Remote dipole scattering relative to remote charge scattering

The quantity I want is R = (1/τ_d)/(1/τ_c), the momentum relaxation rate due to a sheet of remote dipoles divided by the rate due to a sheet of single charges with the same number per area. My target is R → 3(l/d)².

1. Premises and conventions

- The electrons form a two-dimensional gas of zero thickness in the plane z = 0. They have an isotropic parabolic band of mass m and a total spin and valley degeneracy g. Scattering conserves spin and valley.
- The gas is degenerate, and I use zero-temperature formulas. The Fermi wavenumber is k_F.
- One dielectric constant κ fills all space (SI units).
- A single scatterer is a charge +e at height d. A dipole is a charge +e at d + l/2 and a charge −e at d − l/2, with l < 2d, so d is the height of its centre. Reversing every dipole changes no rate below, because the rates contain the squared potential.
- Both kinds of scatterer have N per unit area, at independent, uniformly distributed lateral positions.
- Scattering is elastic and treated in the Born approximation. Screening is static, linear and in the random phase approximation.
- Strong screening means q_s d ≫ 1, where q_s is the screening wavenumber defined in section 2. The other two conditions are k_F d ≫ 1 and l ≪ d.

2. Screened potential of one scatterer

I Fourier transform in the plane, with wavevector q and magnitude q. For a charge +e at height d, Poisson's equation becomes

(q² − ∂²/∂z²) φ_q(z) = (e/ε₀κ) δ(z − d).

The solution that decays on both sides has a slope jump of −e/(ε₀κ) at z = d, which fixes its amplitude:

φ_q(z) = e/(2ε₀κq) · exp(−q|z − d|).

An electron at z = 0 therefore has the external potential energy

U_ext(q) = −e²/(2ε₀κq) · exp(−qd).

The gas responds to the total potential energy U. At zero temperature the static polarizability of a parabolic two-dimensional gas equals its density of states for q ≤ 2k_F (Stern's result):

D = gm/(2πħ²), δn_q = −D U(q).

Elastic scattering on the Fermi circle has q ≤ 2k_F, so this covers every q I need. The induced density adds the energy e² δn_q/(2ε₀κq), and hence

U = U_ext − (q_s/q) U, with q_s = e²D/(2ε₀κ).

Solving for U gives, for the single charge,

U_c(q) = −e²/[2ε₀κ(q + q_s)] · exp(−qd).

For the dipole I add the two charges with their signs:

U_d(q) = −e²/[2ε₀κ(q + q_s)] · [exp(−q(d + l/2)) − exp(−q(d − l/2))]
= e²/[2ε₀κ(q + q_s)] · exp(−qd) · 2 sinh(ql/2).

The squared potentials thus differ by the factor 4 sinh²(ql/2), which tends to (ql)² for small ql.

3. From potential to momentum relaxation rate

In an area A the matrix element between plane waves k and k′ = k + q is (1/A) U(q) Σ_j exp(−iq·R_j). Squaring the sum gives NA diagonal terms, each equal to 1. The off-diagonal terms average to zero for q ≠ 0 because the positions are independent and uniform. The mean squared matrix element is therefore N|U(q)|²/A.

For elastic scattering the Pauli factors combine as f(1 − f′) − f′(1 − f) = f − f′, so the collision term is linear. A current-carrying deviation varies as cos φ around the Fermi circle. With a scattering probability W(θ) even in the angle θ,

∫ W(θ)[cos(φ + θ) − cos φ] dθ = −cos φ ∫ W(θ)(1 − cos θ) dθ.

The momentum relaxation rate thus carries the weight 1 − cos θ. The golden rule, with the final density of states m/(2πħ²) per spin and valley, gives

1/τ = Nm/(πħ³) ∫₀^π |U(q)|² (1 − cos θ) dθ, q = 2k_F sin(θ/2).

Now I change the variable from θ to q. I have

1 − cos θ = q²/(2k_F²),
dq = k_F cos(θ/2) dθ = k_F √(1 − q²/4k_F²) dθ,

and so

1/τ = Nm/(2πħ³k_F³) ∫₀^{2k_F} q² |U(q)|² / √(1 − q²/4k_F²) dq.

4. The ratio in dimensionless form

Let u = qd, K = k_F d, S = q_s d and λ = l/d. All common prefactors cancel, leaving R = J_d/J_c with

J_c = ∫₀^{2k_F d} u² exp(−2u) / [(1 + u/S)² √(1 − u²/4K²)] du,

J_d = the same integral with the extra factor 4 sinh²(λu/2).

Within the premises of section 1 this holds before any of the three limits is taken.

5. The limits K → ∞ and S → ∞

I keep λ < 2 fixed and split the integrals at u = K.

Below K, the inverse square root lies between 1 and 2/√3, and the screening factor (1 + u/S)⁻² is at most 1. Also 4 sinh²(x/2) = exp(x) + exp(−x) − 2 ≤ exp(x) for x ≥ 0. The two integrands are therefore bounded by (2/√3)u² exp(−2u) and (2/√3)u² exp(−(2 − λ)u). Both bounds are integrable up to infinity, so dominated convergence lets me replace the square root and the screening factor by 1.

Above K, the inverse square root is singular at the upper limit but integrable:

∫_K^{2k_F d} du/√(1 − u²/4K²) = K(π − π/3) = 2πK/3.

This part of either integral is thus at most 4K² exp(−(2 − λ)K) · 2πK/3, which vanishes as K → ∞.

What remains is elementary:

J_c → ∫₀^∞ u² exp(−2u) du = 2/2³ = 1/4,

J_d → ∫₀^∞ u² [exp(−(2 − λ)u) + exp(−(2 + λ)u) − 2 exp(−2u)] du
= 2/(2 − λ)³ + 2/(2 + λ)³ − 1/2.

With s = λ/2 = l/(2d), the ratio is

R = (1 − s)⁻³ + (1 + s)⁻³ − 2.

6. The limit l ≪ d

The binomial series is (1 − s)⁻³ = 1 + 3s + 6s² + 10s³ + 15s⁴ + … . Adding the series for −s cancels the odd powers:

R = 12s² + 30s⁴ + … = 3(l/d)² [1 + (5/8)(l/d)² + …].

The leading term is the result:

R = 3(l/d)².

The factor 3 can be read as a mean square wavenumber. For small l the dipole multiplies the squared potential by q²l², so R = l²⟨q²⟩, where the average uses the charge weight q² exp(−2qd). Then

⟨q²⟩ = [4!/(2d)⁵]/[2!/(2d)³] = 3/d².

The kind of rate matters. If I drop the weight 1 − cos θ and count every scattering event, a factor q² disappears from both integrals. The same limits then give

l² · [2!/(2d)³]/[1/(2d)] = l²/(2d²).

The factor 3 therefore belongs to the momentum relaxation rate, which sets the mobility.

7. The separate rates

For strong screening, e²/(2ε₀κq_s) = 1/D = 2πħ²/(gm). Putting this into the rate of section 3, with ∫₀^∞ q² exp(−2qd) dq = 1/(4d³), I get

1/τ_c = πħN/(2g²m k_F³ d³),

1/τ_d = 3πħN l²/(2g²m k_F³ d⁵).

The dielectric constant has cancelled from both. At fixed l the dipole rate falls as d⁻⁵ and the charge rate as d⁻³.

8. First corrections for finite screening and finite k_F

I take λ → 0 in both cases.

Finite S, with K → ∞: for x ≥ 0, (1 + x)⁻² differs from 1 − 2x by at most 3x². With x = u/S,

∫₀^∞ u² exp(−2u)(1 − 2u/S) du = (1/4)(1 − 3/S),
∫₀^∞ u⁴ exp(−2u)(1 − 2u/S) du = (3/4)(1 − 5/S).

The ratio changes by the factor 1 − 2/S + O(1/S²). The dipole integrand has the larger powers of q, so incomplete screening reduces it more.

Finite K, with S → ∞: the inverse square root is 1 + u²/(8K²) + O(u⁴/K⁴) for u ≤ K, and the part above K is exponentially small by section 5. The mean of u² is 3 with the weight u² exp(−2u) and 7.5 with the weight u⁴ exp(−2u). The ratio changes by the factor

1 + (7.5 − 3)/(8K²) = 1 + 9/(16K²)

to order 1/K².

9. Numerical illustration: Al-induced dipoles above Si

I represent the Al-induced dipoles by charges ±e separated by l = 0.15 nm, centred d = 10 nm above the electron plane, at 4 K. The limiting ratio needs these two lengths alone:

R = 3(l/d)² = 6.75 × 10⁻⁴.

To evaluate J_d/J_c at finite K and S, I need a model gas. I assume a sheet density n = 10¹³ cm⁻², a mass of 0.2 free-electron masses and a degeneracy g = 4. For κ I take the compiled static value for silicon, 11.7 (Ioffe Institute, listed at 300 K). Using it unchanged at 4 K and throughout space is an assumption of the model.

Counting states in the Fermi circle gives n = gk_F²/(4π), so

k_F = √(4πn/g) = 0.560 nm⁻¹, K = k_F d = 5.60,
q_s = e²D/(2ε₀κ) = 1.29 nm⁻¹, S = q_s d = 12.9.

The Fermi energy is ½ħ²k_F²/m = 59.8 meV, and k_BT divided by it is 0.0058.

Numerical integration of J_d/J_c with these values of K, S and λ gives

R = 6.04 × 10⁻⁴.

This is 11 percent below the limiting value. The first corrections of section 8 are −2/S = −0.15 and 9/(16K²) = 0.018. Their sum is negative, in agreement with the sign of the computed shift.

The ratio R divided by its limiting value 3(l/d)² is plotted against the height d, with l = 0.15 nm and the density, mass, degeneracy and κ of the model gas held fixed. The numerical result rises towards 1 from below as d grows. The first corrections of section 8 overestimate the reduction, but they approach the numerical result at large d.

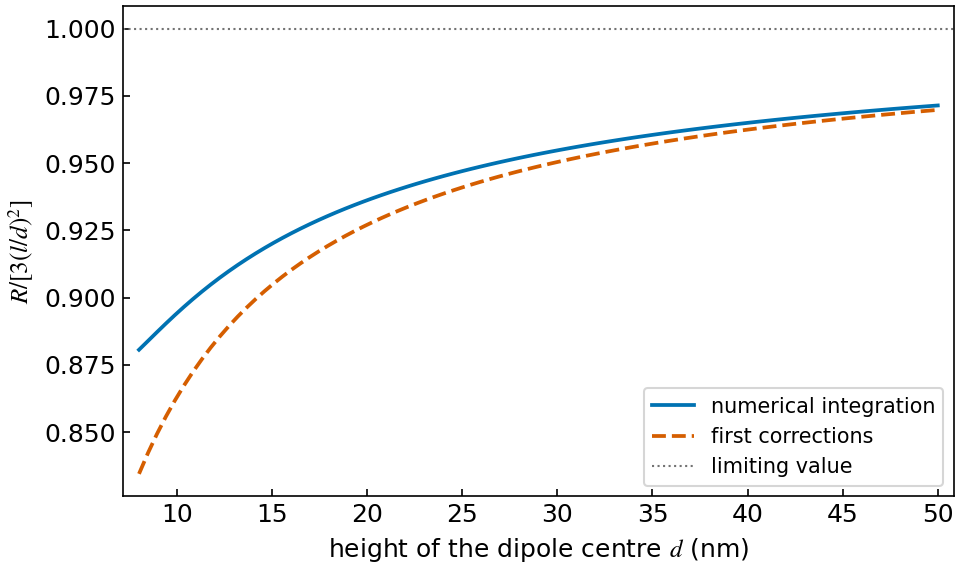

In the limiting formula, equal momentum relaxation rates require d²/(3l²) = 1480 dipoles for each single charge at the same height.